Dear colleague,

Under the premises below, which include a modulus and a contact angle independent of temperature, the temperatures at which pairs of resist lines collapse during drying in carbon dioxide determine the exponent of the surface tension and the ratio of capillary pull to stiffness. With one capillary pressure added, they also determine the modulus of the softened resist. I derive below the temperature window in which a pair survives, invert it for a set of readings, and follow the errors of the readings into the parameters and into the window of a new pattern.

The readings are made for the exercise and rounded as data are. They belong to a model fluid, which stands for carbon dioxide, and to a model polymer, which stands for an ArF resist whose modulus the fluid has reduced. Every number I infer is therefore a property of this model.

## Premises

Two parallel lines of width $W$ and height $H$ stand on a rigid substrate, a gap $S$ apart and without neighbours. My results hold under four premises.

1. Each line is long and bends with small slopes as a thin, linearly elastic plate in plane strain, clamped at its base. Its Young's modulus $E$ in the fluid and its Poisson ratio $\nu$ are the same for all lines and temperatures. I write $E'=E/(1-\nu^2)$, so that the bending stiffness is $D=E'W^3/12$.

2. Liquid fills the gap, and the outer faces stand in vapour. The load is the suction $P$, the vapour pressure minus the liquid pressure, uniform over the wetted wall. The model contains no weight, no viscous stress and no direct pull of the contact line, and it treats the walls as vertical in the geometry of the meniscus.

3. Drying is slow. The meniscus stays pinned at the upper inner edges until its angle with the wall, measured through the liquid, has fallen to the receding contact angle $\theta$. This angle is independent of temperature, and $0\le\theta<\pi/2$.

4. The fluid is pure and has a uniform temperature $T$. Below its critical temperature $T_c$ the surface tension is

$$\gamma=\gamma_0\left(1-\frac{T}{T_c}\right)^m=\gamma_0\left(\frac{\tau}{T_c}\right)^m,\qquad m>0, \tag{1}$$

where I call $\tau=T_c-T$ the undercooling.

## The temperature window

Let $w(z)$ be the inward deflection of either line at height $z$. The plate equation is $Dw''''=P$, with $w=w'=0$ at the base and $w''=w'''=0$ at the free top. Its solution and the tip deflection $u=w(H)$ are

$$w(z)=\frac{Pz^2\,(6H^2-4Hz+z^2)}{24D},\qquad u=\frac{PH^4}{8D}. \tag{2}$$

Both lines bend, so the meniscus spans an opening $S-2u$. If it meets the walls at an angle $\psi$, the Young–Laplace law gives $P=2\gamma\cos\psi/(S-2u)$. Eliminating $P$ with (2), we have

$$\gamma\cos\psi=\frac{4D}{H^4}\,u\,(S-2u). \tag{3}$$

As evaporation builds up the suction, $u$ rises from zero and $\psi$ falls from $\pi/2$. The right side of (3) is a parabola in $u$ with its maximum at $u=S/4$, where it takes the value

$$\Gamma=\frac{DS^2}{2H^4}=\frac{E'W^3S^2}{24H^4}. \tag{4}$$

If $\gamma\cos\theta>\Gamma$, no deflection brings $\psi$ down to $\theta$. The meniscus then stays pinned while the liquid leaves, and the tips are drawn into contact, which is what I mean by collapse. If $\gamma\cos\theta<\Gamma$, the angle reaches $\theta$ at

$$u=\frac S4\left[1-\sqrt{1-\frac{\gamma\cos\theta}{\Gamma}}\right]<\frac S4,$$

and the meniscus starts down the walls.

The descent brings the tips no closer. With the meniscus at a height $h<H$, the wetted part obeys the same equations with $h$ in place of $H$. Since $\Gamma$ then grows as $h^{-4}$, the deflection at the meniscus and the suction both decrease as $h$ falls. The dry part is straight, so the tip deflection is

$$w(h)+(H-h)\,w'(h)=\frac{Ph^3(4H-h)}{24D},$$

which decreases as well. The fate of the pair is thus decided with the meniscus at the top.

Inserting (1) into $\gamma\cos\theta<\Gamma$ gives the window. The pair withstands a meniscus when

$$1-\frac{T}{T_c}<\frac{\tau^*}{T_c}=\left[\frac{E\,W^3S^2}{24\,(1-\nu^2)\,H^4\,\gamma_0\cos\theta}\right]^{1/m}, \tag{5}$$

and it collapses at undercoolings larger than the threshold $\tau^*$.

A path around the critical point avoids the meniscus altogether. The coexistence curve of a pure fluid ends at $T_c$ and the critical pressure $p_c$. Compress the liquid above $p_c$, heat it at that pressure to above $T_c$, and vent it at that temperature: none of the three steps meets the curve. If the venting is slow enough to keep the pressure uniform, then $P=0$ throughout, whatever the modulus. On a path that does meet the curve, (5) applies provided the four premises hold.

## The readings

For the model fluid I assume a critical temperature of 300 K, and for the resist I assume a Poisson ratio of 0.4. Suppose you have printed pairs with five different gaps in one film, all with $W$ = 40 nm and $H$ = 240 nm. You dry copies of them at a series of temperatures and record for each gap the undercooling that separates standing from collapsed pairs. You count undercoolings from the thermometer reading at which the meniscus in your cell vanishes.

| Pair $i$ | Gap $S_i$ (nm) | Threshold $\tau_i$ (K) |
|---|---|---|
| 1 | 40 | 3.7 |
| 2 | 50 | 5.0 |
| 3 | 60 | 7.0 |
| 4 | 80 | 10.7 |
| 5 | 100 | 15.7 |

You also have a rigid slit of gap $d$ = 1000 nm, coated with the same resist. At the reference undercooling $\tau_r$ = 10.0 K, its meniscus recedes under a suction $P_r$ = 2.2 kPa.

I take the following errors, quoted as standard deviations with the rounding included, to be Gaussian and mutually independent.

- Each threshold has its own relative error, $\sigma_\tau$ = 2 %, and each gap has its own, $\sigma_S$ = 1 %.
- The zero of the undercooling is uncertain by 0.1 K. A zero error $\varepsilon$ adds to all five thresholds and to $\tau_r$, which has no other error.
- Your placement of the line edges has a common bias $\beta$, uncertain by 1 nm. It adds $\beta$ to the width and, the pitch being fixed, subtracts $\beta$ from every gap $S_i$.
- The height is uncertain by 2 nm.
- The slit suction is uncertain by 3 % and the slit gap by 2 %.

## From the readings to the parameters

Write $G=\gamma_0\cos\theta$. The material constants enter (5) through the exponent $m$ and the length $\Lambda=G/E'$:

$$\tau^*=T_c\left(\frac{W^3S^2}{24\,\Lambda H^4}\right)^{1/m}. \tag{6}$$

Multiplying $G$ and $E'$ by one factor leaves every threshold unchanged. Collapse data can therefore fix $m$ and $\Lambda$, but no number of them can separate the modulus from the surface tension.

At fixed $W$ and $H$, equation (6) makes $\ln\tau^*$ a linear function of $\ln S$ with slope $b=2/m$. Let $S_g$ and $\tau_g$ be the geometric means of the $N=5$ gaps and thresholds, and define

$$\xi_i=\ln\frac{S_i}{S_g},\qquad y_i=\ln\frac{\tau_i}{\tau_g},\qquad Q=\sum_i\xi_i^2 .$$

The individual relative errors $\sigma_\tau$ and $\sigma_S$ are the same for all points, so I give the points equal weights and minimise $\sum_i(y_i-a-b\xi_i)^2$. Because the $\xi_i$ and the $y_i$ each sum to zero, the normal equations give $a=0$ and

$$b=\frac1Q\sum_i\xi_iy_i,\qquad m=\frac2b,\qquad \Lambda=\frac{W^3S_g^2}{24H^4}\left(\frac{T_c}{\tau_g}\right)^m. \tag{7}$$

Your table yields $S_g$ = 62.6 nm, $\tau_g$ = 7.37 K, $Q$ = 0.532 and $b$ = 1.584. Hence $m$ = 1.26 and $\Lambda$ = 0.339 nm.

The slit separates the two factors of $\Lambda$. Its walls do not bend, so the Young–Laplace law gives the value of $\gamma\cos\theta$ at $\tau_r$ directly, as $g=P_rd/2$ = 1.10 mN/m. According to the fitted line, the pair whose threshold is $\tau_r$ has the gap

$$S_r=S_g\left(\frac{\tau_r}{\tau_g}\right)^{1/b},$$

which is 75.9 nm. For that pair $\Gamma=g$, so (4) and (1) give

$$E'=\frac{24H^4g}{W^3S_r^2},\qquad G=g\left(\frac{T_c}{\tau_r}\right)^m. \tag{8}$$

The results are $E'$ = 238 MPa and $G$ = 80.5 mN/m. The first requires neither the contact angle nor the value of $T_c$. With the assumed Poisson ratio it corresponds to $E$ = 200 MPa. The factors $\gamma_0$ and $\cos\theta$ remain joined, since both kinds of reading contain them as a product.

Your five thresholds, plotted against the gap on logarithmic axes, lie close to the fitted line of slope $b$ = 1.584, for $W$ = 40 nm and $H$ = 240 nm. Pairs dried at undercoolings below the line stand, and those above it collapse. The line reaches the undercooling of the slit reading, $\tau_r$ = 10.0 K, at the gap $S_r$ = 75.9 nm that fixes the modulus in (8).

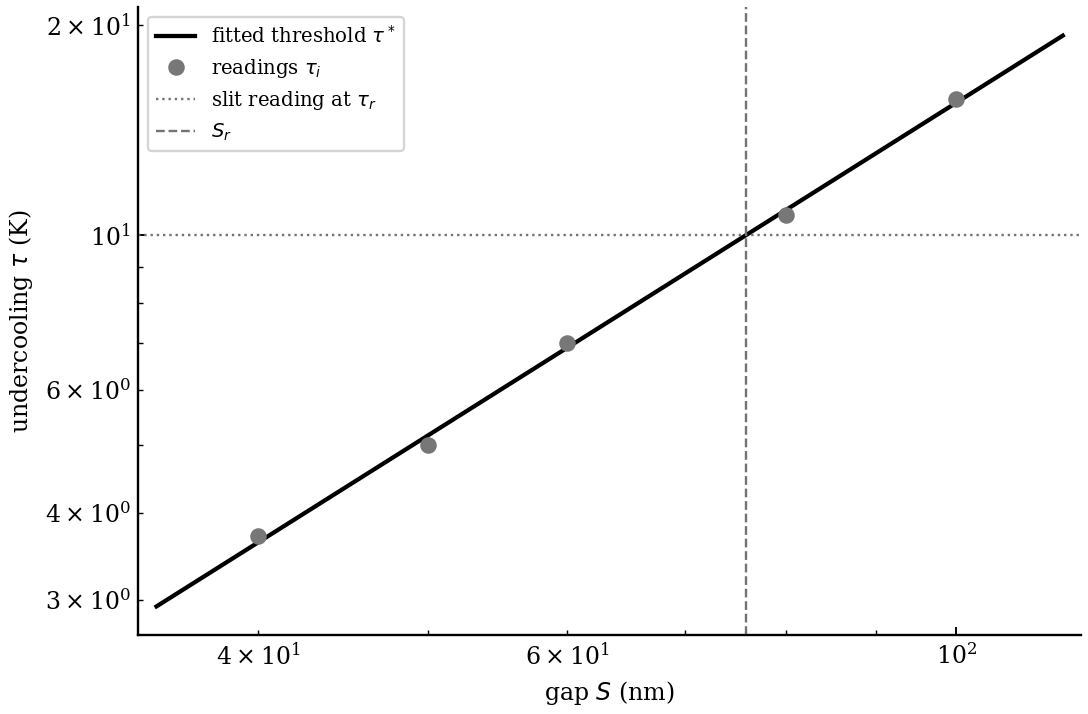

## The window of a new pattern

Suppose you next want to dry a pair of the same resist with $W_t$ = 36 nm, $S_t$ = 36 nm and $H_t$ = 200 nm, which I take as its true dimensions. By (6), pairs with equal $W^3S^2/H^4$ have equal thresholds. The new pair thus behaves like a test pair with an equivalent gap $S_e$, and its threshold $\tau_t$ can be read from the fitted line:

$$S_e=S_t\left(\frac{W_t}{W}\right)^{3/2}\left(\frac{H}{H_t}\right)^2,\qquad \tau_t=\tau_g\left(\frac{S_e}{S_g}\right)^b. \tag{9}$$

Here $S_e$ = 44.3 nm lies within the range of your gaps, and $\tau_t$ = 4.26 K. The slit reading does not enter this prediction. By (5), a further halving of the modulus would multiply the window by $2^{-1/m}$ = 0.58.

## How the errors carry through

I write $\delta$ for a read or inferred value minus the true one, and I work to first order in the errors. A point displaced by $\delta\ln S_i$ and $\delta\ln\tau_i$ lies above the true line by

$$e_i=\delta\ln\tau_i-b\,\delta\ln S_i .$$

The least-squares line is linear in the ordinates. Its slope therefore changes by $\delta b$, and its height at a fixed abscissa $\xi=\ln(S/S_g)$ by $\eta(\xi)$, where

$$\delta b=\frac1Q\sum_i\xi_ie_i,\qquad \eta(\xi)=\frac1N\sum_ie_i+\xi\,\delta b. \tag{10}$$

Errors in the weights $\xi_i/Q$ multiply the $e_i$ and so belong to the second order.

The gap $S_r$ is the place where the line reaches $\ln\tau_r$, so its error obeys $\eta(\xi_r)+b\,\delta\ln S_r=\delta\ln\tau_r$. Here $\xi_r=\ln(S_r/S_g)$ = 0.193, and likewise $\xi_e=\ln(S_e/S_g)$ = −0.346. Differentiating (7), (8) and (9), and using $2/b=m$, I obtain

$$\delta m=-\frac{m^2}{2}\,\delta b, \tag{11}$$

$$\delta\ln E'=4\,\delta\ln H-3\,\delta\ln W+\delta\ln g+m\left[\eta(\xi_r)-\delta\ln\tau_r\right], \tag{12}$$

$$\delta\ln G=\delta\ln g-m\,\delta\ln\tau_r+\ln\frac{T_c}{\tau_r}\;\delta m, \tag{13}$$

$$\delta\ln\tau_t=\eta(\xi_e)+b\left(2\,\delta\ln H-\tfrac32\,\delta\ln W\right). \tag{14}$$

Each source of error can now be inserted in turn.

**Scatter of the pairs.** The individual errors make the $e_i$ independent, with the common variance $\sigma^2=\sigma_\tau^2+b^2\sigma_S^2$, so that $\sigma$ = 2.55 %. The mean of the $e_i$ and the slope error are uncorrelated, because their covariance is proportional to $\sum_i\xi_i=0$. It follows from (10) that

$$\operatorname{var}\delta b=\frac{\sigma^2}{Q},\qquad \operatorname{var}\eta(\xi)=\sigma^2\left(\frac1N+\frac{\xi^2}{Q}\right). \tag{15}$$

The same variance lets us test the fit. With the residuals $r_i=y_i-b\xi_i$, the sum $\chi^2=\sum_ir_i^2/\sigma^2$ follows the chi-squared distribution with $N-2=3$ degrees of freedom, whose mean is 3 and whose standard deviation is $\sqrt6$. Your readings give $\chi^2$ = 3.3, within one standard deviation of the mean.

**Zero of the undercooling.** In this case $e_i=\varepsilon/\tau_i$ and $\delta\ln\tau_r=\varepsilon/\tau_r$. The scale $T_c$ in (13) keeps its assumed value.

**Edge bias.** The gaps change by $\delta\ln S_i=-\beta/S_i$, which gives $e_i=b\beta/S_i$, and the width changes by $\delta\ln W=\beta/W$.

**Height and slit.** Neither moves the points of the fit, so $e_i=0$. They act through $\delta\ln H$ and through $\delta\ln g=\delta\ln P_r+\delta\ln d$.

In the table, the rows for scatter and slit hold standard deviations. The three rows between them hold the signed shifts caused by a positive error of one standard deviation. The sources are independent, so each total is the square root of the sum of squares in its column.

| Source | $\delta m$ | $\delta\ln E'$ (%) | $\delta\ln G$ (%) | $\delta\ln\tau_t$ (%) |
|---|---|---|---|---|
| Scatter | 0.028 | 1.7 | 9.5 | 1.7 |
| Zero $\varepsilon$ | 0.018 | 0.1 | 4.8 | 2.3 |
| Edge bias $\beta$ | 0.020 | -4.8 | 7.0 | -2.4 |
| Height | 0 | 3.3 | 0 | 2.6 |
| Slit | 0 | 3.6 | 3.6 | 0 |
| Total | 0.039 | 7.0 | 13.2 | 4.6 |

The inferred parameters are thus $m$ = 1.26 ± 0.04, $E'$ = 238 ± 17 MPa and $G$ = 81 ± 11 mN/m. At the assumed Poisson ratio, $E$ = 200 ± 14 MPa.

## What the error budget implies

A positive zero error or edge bias lifts the points at small gaps more than those at large gaps. Either one flattens the line and raises the inferred exponent. With the equal-weight straight-line fit (7), repeating the series $n$ times on fresh pairs divides the scatter row by $\sqrt n$ and leaves the other rows as they are, so repetition cannot bring the uncertainty of $m$ obtained from this fit below 0.027.

For the modulus, the largest single contribution is the edge bias. The zero error contributes least. Its effect nearly cancels, because it shifts the slit temperature together with the thresholds. The two terms in the bracket of (12), multiplied by $m$, are 1.40 % and 1.26 %, and their difference is what remains.

The amplitude $G$ has a larger relative error than the modulus. It is extrapolated from $\tau_r$ to $\tau=T_c$, and this multiplies the error of the exponent by $\ln(T_c/\tau_r)$ = 3.40 in (13).

When you calculate a window, use (9) and (14), since the errors of the three parameters are correlated. Differentiating (5) for the new pattern gives

$$\delta\ln\tau_t=\frac1m\left[\delta\ln E'-\delta\ln G+\ln\frac{T_c}{\tau_t}\;\delta m\right], \tag{16}$$

which reduces to (14) when (11), (12) and (13) are inserted. In that reduction the slit error cancels, and the two terms with $T_c$ combine into $\ln(\tau_r/\tau_t)\,\delta m$. Adding the three totals in quadrature in (16), as though they were independent, would give 18 % in place of 4.6 %.

## What a straight line leaves open

The good fit does not establish that the modulus is independent of temperature. Replace that premise by $E'=E'_r(\tau/\tau_r)^k$ with $k<m$. The threshold condition $\gamma\cos\theta=\Gamma$ becomes

$$\left(\frac{\tau^*}{\tau_r}\right)^{m-k}=\frac{E'_rW^3S^2}{24H^4g}. \tag{17}$$

This is again a straight line in logarithms, with slope $2/(m-k)$, and the exponent inferred above would then be $m-k$. Setting $\tau^*=\tau_r$ shows that the first formula of (8) still returns the modulus at the reference temperature. The prediction (9) also stands, because the threshold still depends on the geometry through $W^3S^2/H^4$.

To find $k$, take a second slit reading $P_2$ at another undercooling $\tau_2$. By (1), the exponent of the surface tension itself is $m=\ln(P_2/P_r)/\ln(\tau_2/\tau_r)$, and $k$ is this value minus $2/b$.

## The drying temperature

For the new pattern the threshold is $\tau_t$ = 4.26 ± 0.19 K. Lowering $\ln\tau_t$ by two standard deviations gives an undercooling of 3.9 K, which lies inside the true window with a confidence of 97.7 % under the stated errors. In the model fluid you should therefore keep the true temperature above 296.1 K for as long as a meniscus is present, or else pass around the critical point and vent above 300 K.

With best wishes from the theory side